# Intersection method with a gate-dependent series resistance

The intersection method reads a channel-length offset and a series resistance from the point where lines of total resistance against mask length cross. If the series resistance falls with gate bias, the crossing point is displaced. Two mask lengths and two overdrives are enough to show by how much.

## Conventions

The device is a model n-channel FinFET with an underlap: on each side, a stretch of fin between the gate edge and the heavily doped region lies outside the gate.

- $V = V_{GS}-V_T > 0$ is the gate overdrive. Devices of different length are compared at equal $V$.
- $R_{tot}$ is the limit of $V_{DS}/I_D$ for vanishing drain voltage, so voltage drops along the fin do not change $V$.
- $L_{mask}-\Delta L$ is the length of fin under the gate. This is the true channel length here.
- $r(V)$ is the channel resistance per unit length. It does not depend on length.
- $R_{sd}(V)$ is the resistance of everything else, both underlaps included. It is the same for all mask lengths.

With these premises

$$R_{tot}(L_{mask},V)=R_{sd}(V)+r(V)\,(L_{mask}-\Delta L).$$

## General statement

Take two overdrives $V_1 \neq V_2$ with $r_1\neq r_2$, where the index marks the overdrive. Setting the two total resistances equal gives

$$R_{sd,1}-R_{sd,2}+(r_1-r_2)(L_{mask}-\Delta L)=0 .$$

Define the shift

$$s=\frac{R_{sd,1}-R_{sd,2}}{r_1-r_2}.$$

The lines then cross at

$$\Delta L_{app}=\Delta L-s,\qquad R_{sd,app}=R_{sd,1}-r_1 s=R_{sd,2}-r_2 s .$$

For differentiable $R_{sd}$ and $r$ with $r'\neq0$, letting $V_2\to V_1=V$ turns the ratio of differences into a ratio of derivatives with respect to $V$:

$$\Delta L_{app}=\Delta L-\frac{R_{sd}'}{r'},\qquad R_{sd,app}=R_{sd}-r\,\frac{R_{sd}'}{r'} .$$

If both $R_{sd}$ and $r$ fall with $V$, then $s>0$. The apparent channel length $L_{mask}-\Delta L_{app}$ is too long by $s$, and the apparent series resistance is too small by $r s$.

## The smallest model

Let the channel resistance per length be inversely proportional to the overdrive:

$$r=\frac{1}{kV}.$$

Each underlap has length $L_u$. Let it conduct like the channel, but with a coupling reduced by a factor $\eta$ and an overdrive larger by $v_0\ge 0$. A constant part $R_0$ stands for the contacts and the heavily doped regions. Then

$$R_{sd}=R_0+\frac{\lambda}{k(V+v_0)},\qquad \lambda=\frac{2L_u}{\eta}.$$

The two differences needed are

$$R_{sd,1}-R_{sd,2}=\frac{\lambda\,(V_2-V_1)}{k(V_1+v_0)(V_2+v_0)},\qquad r_1-r_2=\frac{V_2-V_1}{kV_1V_2}.$$

Their ratio is the shift, and inserting it in $R_{sd,1}-r_1s$ gives the apparent resistance:

$$s=\lambda\,\frac{V_1V_2}{(V_1+v_0)(V_2+v_0)},\qquad R_{sd,app}=R_0+\frac{\lambda v_0}{k(V_1+v_0)(V_2+v_0)} .$$

The derivative formulas give, at a single overdrive $V$,

$$s(V)=\lambda\left(\frac{V}{V+v_0}\right)^2,\qquad R_{sd,app}(V)=R_0+\frac{\lambda v_0}{k(V+v_0)^2}.$$

These are the two-line results with $V_1=V_2=V$. For separated overdrives, the two-line shift is the geometric mean of the local shifts: $s=\sqrt{s(V_1)\,s(V_2)}$.

## Numbers

All device parameters are assumed:

- $k$ = 0.05 nm/(Ω V) and $R_0$ = 2000 Ω
- $L_u$ = 5 nm, $\eta$ = 0.5 and $v_0$ = 0.1 V, hence $\lambda$ = 20.0 nm
- $\Delta L$ = 4 nm

The two mask lengths are 24 nm and 44 nm. The model gives four total resistances:

| Overdrive (V) | $R_{tot}$ at 24 nm (Ω) | $R_{tot}$ at 44 nm (Ω) | True $R_{sd}$ (Ω) |
|---|---|---|---|
| 0.4 | 3800 | 4800 | 2800 |
| 0.5 | 3467 | 4267 | 2667 |

A straight line through each row has slope 50.0 Ω/nm at the lower overdrive and 40.0 Ω/nm at the higher one. The lines cross at a mask length of −9.33 nm and a resistance of 2133 Ω. These are the values that the method reports as $\Delta L$ and $R_{sd}$.

The lines are still apart at the true $\Delta L$ of 4 nm and meet only further left, at a negative mask length and a lower resistance. Plotted is $R_{tot}$ against $L_{mask}$ for $V_1$ = 0.4 V and $V_2$ = 0.5 V, extended beyond the two mask lengths, with the device parameters fixed at the values listed above.

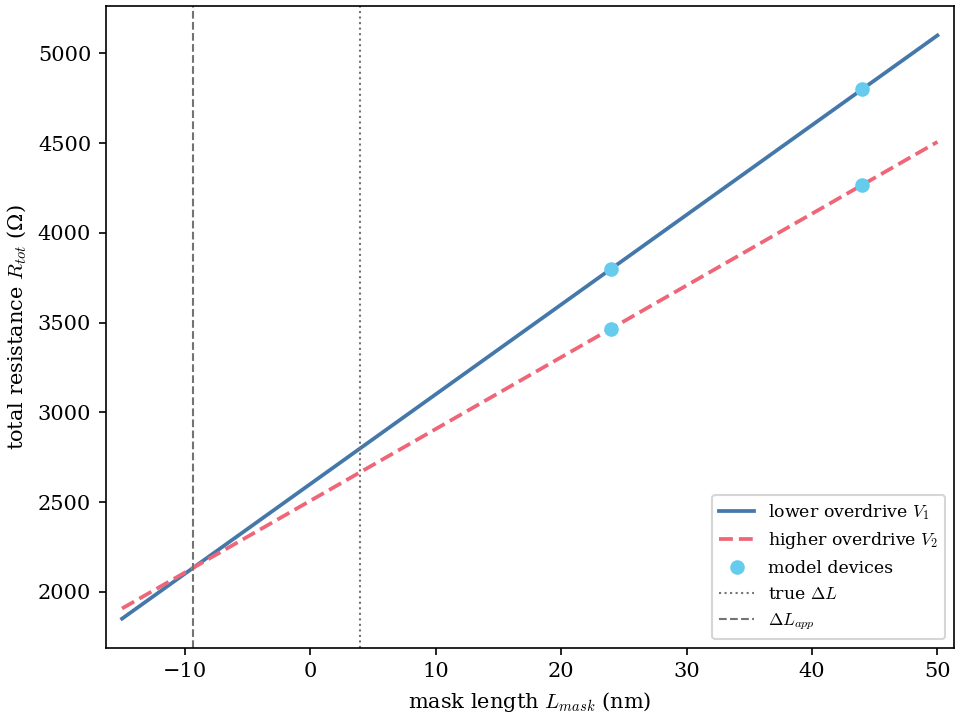

For the shorter device the method therefore reports a channel of 33.3 nm, while the fin under the gate is 20.0 nm long. The reported series resistance lies below the true one at both overdrives.

The crossing can be set beside the derivative formulas evaluated at either end of the interval:

| Source | Shift $s$ (nm) | $\Delta L_{app}$ (nm) | $R_{sd,app}$ (Ω) |
|---|---|---|---|
| Derivatives at 0.4 V | 12.8 | −8.80 | 2160 |
| Crossing of the two lines | 13.3 | −9.33 | 2133 |
| Derivatives at 0.5 V | 13.9 | −9.89 | 2111 |

The crossing lies between the two local results in every column.

## Why the data cannot reveal the error

For any constant length $a$, the replacement

$$\Delta L\to\Delta L+a,\qquad R_{sd}(V)\to R_{sd}(V)+a\,r(V)$$

leaves $R_{tot}$ unchanged at every mask length and overdrive, because $a\,r$ is added once and subtracted once. Total resistances alone therefore do not fix $\Delta L$. The intersection method makes a choice: it takes $a=-s$, the value for which the replaced series resistance is equal at the two overdrives.

**A common crossing point is no proof of a constant $R_{sd}$.** Suppose that the lines for all overdrives pass through one point $(L_c,R_c)$. Then

$$R_{sd}(V)=R_c+(\Delta L-L_c)\,r(V),$$

so $R_{sd}$ may still vary, provided that it is a constant plus a multiple of $r$. Conversely, any $R_{sd}$ of this form gives a common crossing. The model has this form for $v_0=0$. All its lines then meet at $\Delta L_{app}=\Delta L-\lambda$ and $R_{sd,app}=R_0$. With $\eta=1$ as well, $\lambda=2L_u$, and the method counts both underlaps in full as channel.

**A higher overdrive does not remove the length error.** For $v_0>0$ the local shift $s(V)$ grows with $V$ and tends to $\lambda$ as $V\to\infty$, while $R_{sd,app}$ tends to $R_0$. In this limit of the model, the gate-dependent part of $R_{sd}$ vanishes but the length error reaches its largest value. The reason is that $s$ is a ratio of two changes, and both go to zero as $1/V^2$.

## Working rule

Within the stated premises, the true offset follows from the crossing as $\Delta L=\Delta L_{app}+s$. Finding $s$ takes information beyond $R_{tot}$, such as an independent value of the gate length or a model of the underlap. Without it, report $\Delta L_{app}$ and $R_{sd,app}$ together with the pair of overdrives used.